## Premises and conventions

Non-relativistic Coulomb Hamiltonian, no external field, overall centre of mass removed. Electron positions $r$ are measured from the centre of mass of the nuclei. Nuclear geometry is described by Jacobi vectors $R_a$ with reduced masses $\mu_a$. Then

$$H=T+W+H_{el}(R),\qquad T=-\sum_a\frac{\hbar^2}{2\mu_a}\nabla_a^2,\qquad W=\frac{(\sum_i p_i)^2}{2M_N}.$$

- $T$ differentiates at fixed $r$; $M_N$ is the total nuclear mass.
- $H_{el}(R)$ holds the electronic kinetic energy with the bare electron mass and all Coulomb terms, nuclear repulsion included.
- $V_0(R)$ is the lowest eigenvalue of $H_{el}(R)$. It is assumed nondegenerate, with a real, normalised, single-valued eigenfunction $\varphi_0(r;R)$, differentiable in $R$.
- $E_0$ is the ground-state energy of $H$.

Define the diagonal correction, assumed finite,

$$U(R)=\sum_a\frac{\hbar^2}{2\mu_a}\langle\nabla_a\varphi_0|\nabla_a\varphi_0\rangle_r+\langle\varphi_0|W|\varphi_0\rangle_r .$$

$E_{BO}$ and $E_{ad}$ are the lowest eigenvalues of $T+V_0$ and $T+V_0+U$, acting on functions of $R$.

**Claim.** $E_{BO}\le E_0\le E_{ad}$.

## Lower bound

Take any normalised $\Psi(r,R)$ in the domain of $H$.

1. $W$ is the square of a Hermitian operator divided by a positive mass, so $\langle W\rangle\ge0$.
2. At each $R$ the variational principle for the electrons gives $\langle\Psi|H_{el}|\Psi\rangle_r\ge V_0(R)\langle\Psi|\Psi\rangle_r$.
3. Hence
$$\langle H\rangle\ge\int dr\left\{\int dR\left[\sum_a\frac{\hbar^2}{2\mu_a}|\nabla_a\Psi|^2+V_0|\Psi|^2\right]\right\}.$$
4. At fixed $r$, $\Psi$ is a function of $R$ alone. The variational principle for $T+V_0$ bounds the brace below by $E_{BO}\int dR\,|\Psi|^2$.
5. Integration over $r$ gives $\langle H\rangle\ge E_{BO}$. Choosing the ground state for $\Psi$ gives $E_0\ge E_{BO}$.

## Upper bound

Take $\Phi=\varphi_0(r;R)\chi(R)$ with $\int|\chi|^2dR=1$. For each $a$,

$$\int dr\,|\nabla_a\Phi|^2=|\nabla_a\chi|^2+|\chi|^2\langle\nabla_a\varphi_0|\nabla_a\varphi_0\rangle_r+2\,\mathrm{Re}(\chi^*\nabla_a\chi)\cdot\langle\varphi_0|\nabla_a\varphi_0\rangle_r .$$

Since $\varphi_0$ is real and normalised, $\langle\varphi_0|\nabla_a\varphi_0\rangle_r=\tfrac12\nabla_a\langle\varphi_0|\varphi_0\rangle_r=0$. Adding $W$ and $H_{el}$,

$$\langle\Phi|H|\Phi\rangle=\langle\chi|T+V_0+U|\chi\rangle .$$

The left side is at least $E_0$ for every $\chi$. Minimising the right side gives $E_0\le E_{ad}$.

## Excited levels

Count levels from $n=0$ with multiplicity, below the continuum. By min-max, $E_n$ is the minimum over $(n+1)$-dimensional subspaces of the largest $\langle H\rangle$ in the subspace. Restricting the subspaces to products $\varphi_0\chi$ cannot lower this minimum, so

$$E_n\le E_n^{ad}.$$

The lower bound has no such extension. A counterexample follows from a model with $\hbar=1$, electron mass 1 and nuclear mass $M$:

$$H=\frac{P^2}{2M}+\frac{p^2}{2}+\frac{(x-cR)^2}{2}+\frac{R^2}{2}.$$

Here $W=0$, $V_0=\tfrac12+\tfrac12R^2$, $\varphi_0=\pi^{-1/4}e^{-(x-cR)^2/2}$ and $U=c^2/4M$. With $a=1+M^{-1/2}$,

$$E_{BO}=\frac a2,\qquad E_0=\frac12\sqrt{a^2+\frac{c^2}{M}},\qquad E_{ad}=\frac a2+\frac{c^2}{4M}.$$

The middle result is half the sum of the normal frequencies: the mass-weighted force matrix has trace $1+(1+c^2)/M$ and determinant $1/M$, and $(\omega_1+\omega_2)^2$ is the trace plus twice the root of the determinant. Since $a\ge1$, $(a+c^2/2M)^2\ge a^2+c^2/M$, which confirms the order.

All three energies coincide at $c=0$. They are plotted against the coupling $c$ for fixed nuclear mass $M=4$, in units of the electronic quantum. As $c$ grows, $E_0$ at first stays close to the upper bound $E_{ad}$ and then falls clearly below it, while $E_{BO}$ does not change.

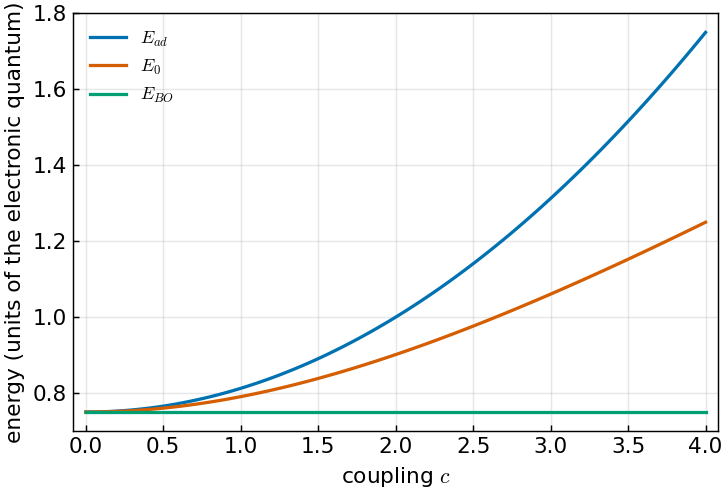

Now set $c=0$, $M=1/4$. The electronic quantum is 1 and the nuclear quantum is 2. Thus $E_1=E_0+1$, whereas $E_1^{BO}=E_0+2$: the inequality $E_1\ge E_1^{BO}$ fails.

## Illustration: H$_2^+$, $v=0$

**Coordinates.** Use atomic units ($\hbar=m_e=e^2/4\pi\varepsilon_0=1$). With $\mu=m_p/2m_e=$ 918.076, $T=-\nabla_R^2/2\mu$ and $W=p^2/8\mu$. There is one electron, and no nuclear exchange symmetry is imposed. The ground state is then nodeless and nondegenerate, hence invariant under rotations and nuclear exchange. It depends on $R$, $\xi=(r_a+r_b)/R$ and $\eta=(r_a-r_b)/R$, and is even in $\eta$.

Write $\Psi=R^{-5/2}g(R,\xi,\eta)$. Up to a constant factor the norm is $\int dR\int g^2d\tau$, with $d\tau=(\xi^2-\eta^2)d\xi d\eta$.

**Nuclear kinetic energy.** Joint rotational invariance gives $R\times\nabla_R\Psi=-r\times\nabla_r\Psi$, so

$$|\nabla_R\Psi|^2=|\partial_R\Psi|^2+|r\times\nabla_r\Psi|^2/R^2 .$$

For $\psi=R\Psi$ vanishing at the ends, $\int|\partial_R\Psi|^2R^2dR=\int|\partial_R\psi|^2dR$. Put $D=r\cdot\nabla_r$ and $A=\tfrac32+D$. Changing from fixed $r$ to fixed $(\xi,\eta)$ turns $\partial_R\psi$ into $R^{-3/2}(\partial_R-A/R)g$. Integration by parts gives $\int gDg\,d\tau=-\tfrac32\int g^2d\tau$, and $|Dg|^2+|r\times\nabla_rg|^2=r^2|\nabla_rg|^2$. Therefore

$$\langle T\rangle=\frac1{2\mu}\int dR\,d\tau\left\{g_R^2-\frac2R\,g_RAg+\frac1{R^2}\left[r^2|\nabla_rg|^2-\tfrac94g^2\right]\right\}.$$

With $k=(\xi^2-1)g_\xi^2+(1-\eta^2)g_\eta^2$, the ingredients are

$$|\nabla_rg|^2d\tau=\frac{4k}{R^2}d\xi d\eta,\qquad r^2=\frac{R^2}{4}(\xi^2+\eta^2-1),$$

$$D\,d\tau=[\xi(\xi^2-1)\partial_\xi+\eta(1-\eta^2)\partial_\eta]d\xi d\eta,$$

$$\langle H_{el}\rangle=\int dR\,d\xi d\eta\left[\frac{2k}{R^2}+\frac{\xi^2-\eta^2-4\xi}{R}g^2\right],\qquad \langle W\rangle=\int dR\,d\xi d\eta\,\frac{k}{2\mu R^2}.$$

**Discretisation.** The electronic basis is $t^me^{-t/2}\eta^{2l}/m!$ with $t=8(\xi-1)/3$, $m=0,\dots,3$, $l=0,1,2$. In $R$, sinc functions $u_\alpha$ sit at $R_\alpha=1+\alpha/5$, $\alpha=0,\dots,13$, with spacing $d=1/5$. Multiplicative functions of $R$ are replaced by their grid values, and

$$\langle u_\alpha'|u_\beta'\rangle=\frac{2(-1)^{\alpha-\beta}}{d^2(\alpha-\beta)^2},\quad \langle u_\alpha|u_\beta'\rangle=\frac{(-1)^{\alpha-\beta}}{d(\alpha-\beta)}\quad(\alpha\ne\beta),$$

with diagonal values $\pi^2/3d^2$ and 0. $V_0(R_\alpha)$ is the lowest electronic eigenvalue in the basis at each grid point.

**Adiabatic energy.** Let $\Pi=H_{el}-V_0\ge0$, whose null space is the space of products $\varphi_0\chi$. Let $E(\lambda)$ be the lowest eigenvalue of $H+\lambda\Pi$.

- Since $\Pi$ vanishes on products, $E(\lambda)\le E_{ad}$.
- The minimising vector therefore obeys $\lambda\langle\Pi\rangle\le E_{ad}-E_0$, so $\langle\Pi\rangle\to0$ as $\lambda\to\infty$.
- In a finite basis its limit points are products, hence $E(\lambda)\to E_{ad}$.

The value at $\lambda=$ 100 is used for $E_{ad}$; doubling $\lambda$ changes it by less than a tenth of $E_{ad}-E_0$.

**Result.** The matrices give

- $E_{BO}=$ -0.5973937 hartree,
- $E_0=$ -0.5971368 hartree,
- $E_{ad}=$ -0.5971362 hartree.

The order is that of the claim. The bracket $E_{ad}-E_{BO}$ is 7.01 meV wide, and $E_0$ lies 6.0 × 10⁻⁷ hartree below its upper end. Enlarging the electronic basis to $m\le5$, $l\le3$ lowers $V_0$ at $R=8/5$, $2$ and $13/5$ by less than a tenth of the bracket width.